# Wall slip and the pressure relaxation time under a die

## Question (20 marks)

A round die of diameter 10 mm lies parallel to a wafer across an air gap $h$ of 2 µm. Both surfaces are at rest. The rim $r=R$ is open to ambient pressure $p_0$ of 100 kPa. For a small pressure disturbance and gas that sticks to both walls, the slowest mode decays as $e^{-t/\tau_0}$ with

$$\tau_0=\frac{12\,\mu R^2}{j^2h^2p_0},$$

where $\mu$ is the viscosity and $j$ is the first positive zero of the Bessel function $J_0$, so that $j^2$ is 5.783.

Examine the no-slip assumption:

- (a) Show where it enters the derivation. (4 marks)
- (b) Replace it by a slip condition and find the flow through the gap. (6 marks)
- (c) Derive the first correction to $\tau_0$. (6 marks)
- (d) Evaluate the correction for this die. (4 marks)

**Model data.** The gas has an assumed viscosity of 1.8 × 10⁻⁵ Pa s and an assumed slip length $\ell_0$ of 70 nm at $p_0$. The numerical results belong to this model gas.

**Premises kept throughout.** The gas is ideal and isothermal, with constant viscosity. The gap is fixed and $h\ll R$, so the pressure is taken as uniform across the gap and the velocity as parallel to the walls. Inertia is dropped, and viscous stress from in-plane velocity gradients is neglected against that from gradients across the gap.

## Solution

### (a) Where no-slip enters

Let $z$ run from the wafer at $z=0$ to the die at $z=h$, and let $\nabla$ be the in-plane gradient. The force balance is

$$\mu\,\frac{\partial^2\mathbf u}{\partial z^2}=\nabla p .$$

Two integrations over $z$ leave two constants, which the wall conditions fix. No-slip sets $\mathbf u(0)=\mathbf u(h)=0$ and gives

$$\mathbf u=-\frac{\nabla p}{2\mu}\,z(h-z),\qquad
\mathbf q=\int_0^h\mathbf u\,dz=-\frac{h^3}{12\mu}\nabla p .$$

The assumption therefore enters through the volume flow $\mathbf q$ per unit width, and fixes the factor 12 in $\tau_0$. Mass conservation and the rim condition do not use it.

*Marks: 2 for the force balance, 2 for locating the assumption in the integration constants.*

### (b) Flow with slip at both walls

Let the gas at each wall move at a speed proportional to the velocity gradient along the normal pointing into the gas. With slip length $\ell$,

$$\mathbf u(0)=\ell\left.\frac{\partial\mathbf u}{\partial z}\right|_{0},\qquad
\mathbf u(h)=-\ell\left.\frac{\partial\mathbf u}{\partial z}\right|_{h}.$$

The minus sign arises because the inward normal at the die points towards smaller $z$. The solution of the force balance is

$$\mathbf u=-\frac{\nabla p}{2\mu}\,\bigl[z(h-z)+\ell h\bigr].$$

At $z=0$ the gradient is $-h\nabla p/(2\mu)$, and $\ell$ times this equals the wall velocity. At $z=h$ the gradient has the opposite sign, so the second condition holds too. Integration gives

$$\mathbf q=-\frac{1}{2\mu}\left(\frac{h^3}{6}+\ell h^2\right)\nabla p
=-\frac{h^3}{12\mu}\left(1+\frac{6\ell}{h}\right)\nabla p .$$

*Marks: 2 for the wall conditions with their signs, 2 for the profile, 2 for the flow.*

**Two errors to recognise.**

- Slip at one wall alone multiplies the no-slip flow by $(1+4\ell/h)/(1+\ell/h)=1+3\ell/h+\dots$, which is half the required linear correction.
- A plus sign in the condition at $z=h$ gives the factor $1-12\ell^2/h^2$, in which the linear correction has vanished.

### (c) Corrected relaxation time

At fixed temperature the density is proportional to $p$, so mass conservation reads

$$h\,\frac{\partial p}{\partial t}+\nabla\cdot(p\,\mathbf q)=0 .$$

Take the slip length proportional to the mean free path, and the latter inversely proportional to pressure at fixed temperature. Then $\ell p=\ell_0p_0$, and

$$\frac{\partial p}{\partial t}=\frac{h^2}{12\mu}\,\nabla\cdot\left[\left(p+\frac{6\ell_0p_0}{h}\right)\nabla p\right].$$

Write $p=p_0+p_1$ and keep terms linear in $p_1$. Since $\nabla p=\nabla p_1$ is already of first order, the bracket before it is evaluated at $p_0$:

$$\frac{\partial p_1}{\partial t}=D\,\nabla^2p_1,\qquad
D=\frac{h^2p_0}{12\mu}(1+6\varepsilon),\qquad
\varepsilon=\frac{\ell_0}{h}.$$

The open rim requires $p_1(R)=0$. The modes that are finite at the centre have radial parts $J_m(j_{m,n}r/R)$ and decay rates $Dj_{m,n}^2/R^2$, where $j_{m,n}$ is the $n$th positive zero of $J_m$. The smallest of these zeros is $j_{0,1}=j$, so the slowest mode is

$$p_1=A\,J_0\!\left(\frac{jr}{R}\right)e^{-t/\tau},\qquad
\tau=\frac{R^2}{Dj^2}=\frac{\tau_0}{1+6\varepsilon}.$$

Expansion in $\varepsilon$ gives the first correction:

$$\boxed{\;\tau=\tau_0\left[1-\frac{6\ell_0}{h}+O(\varepsilon^2)\right]\;}$$

Slip leaves the mode shape unchanged and shortens its decay time.

The linear term also survives a refinement of the wall law. Add $-c\,\ell^2\,\partial^2\mathbf u/\partial z^2$ to the right side of each wall condition, with $c$ a pure number. The force balance makes this addition a uniform velocity $-c\,\ell^2\nabla p/\mu$, and the flow factor becomes

$$1+6\frac{\ell}{h}+12c\,\frac{\ell^2}{h^2}.$$

The refinement thus changes $\tau$ from order $\varepsilon^2$ onward.

*Marks: 2 for the mass balance, 2 for the linearised equation, 2 for the mode and the expansion.*

### (d) Size for the die

The radius is half the diameter, so $R$ is 5 mm. The no-slip time is

$$\tau_0=\frac{12\,\mu R^2}{j^2h^2p_0},$$

which gives 2.33 ms. The slip ratio $\varepsilon=\ell_0/h$ is 0.0350, and the first correction $6\varepsilon$ amounts to 21 % of $\tau_0$.

| Treatment | Relaxation time (ms) | Reduction from $\tau_0$ (%) |
|---|---:|---:|
| No slip | 2.33 | 0 |
| First correction, $\tau_0(1-6\varepsilon)$ | 1.84 | 21 |
| Linear wall law unexpanded, $\tau_0/(1+6\varepsilon)$ | 1.93 | 17.4 |

The last two rows differ by

$$\frac{\tau_0}{1+6\varepsilon}-\tau_0(1-6\varepsilon)=\tau_0\,\frac{36\varepsilon^2}{1+6\varepsilon},$$

which is 0.0851 ms. This difference is of second order, where the coefficient $c$ also enters.

The first correction therefore lowers the relaxation time from 2.33 ms to 1.84 ms. Because the relative correction is $-6\ell_0/h$, halving the gap at the same ambient pressure doubles its magnitude, while changing the die radius leaves it unchanged.

The plot below shows the relaxation time relative to $\tau_0$ as the gap varies, with $\ell_0$ held at 70 nm and $p_0$ at 100 kPa. Both curves drop further below the no-slip value as the gap narrows. The first correction drops faster, so its distance from the unexpanded linear wall law is greatest at the narrowest gap shown.

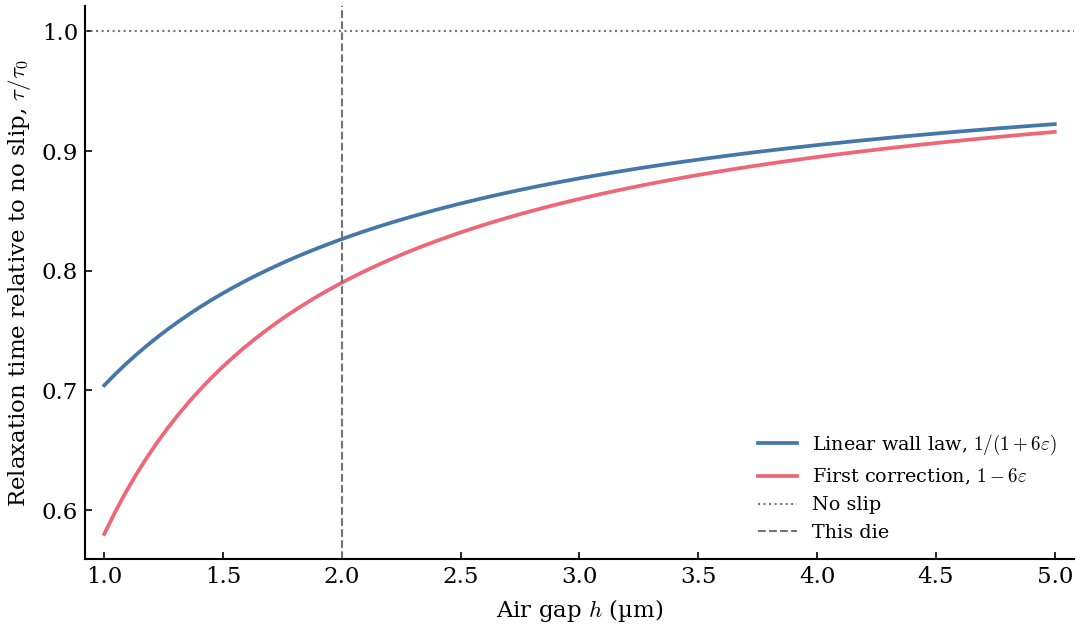

*Marks: 1 for the radius, 1 for $\tau_0$, 2 for the correction with its sign.*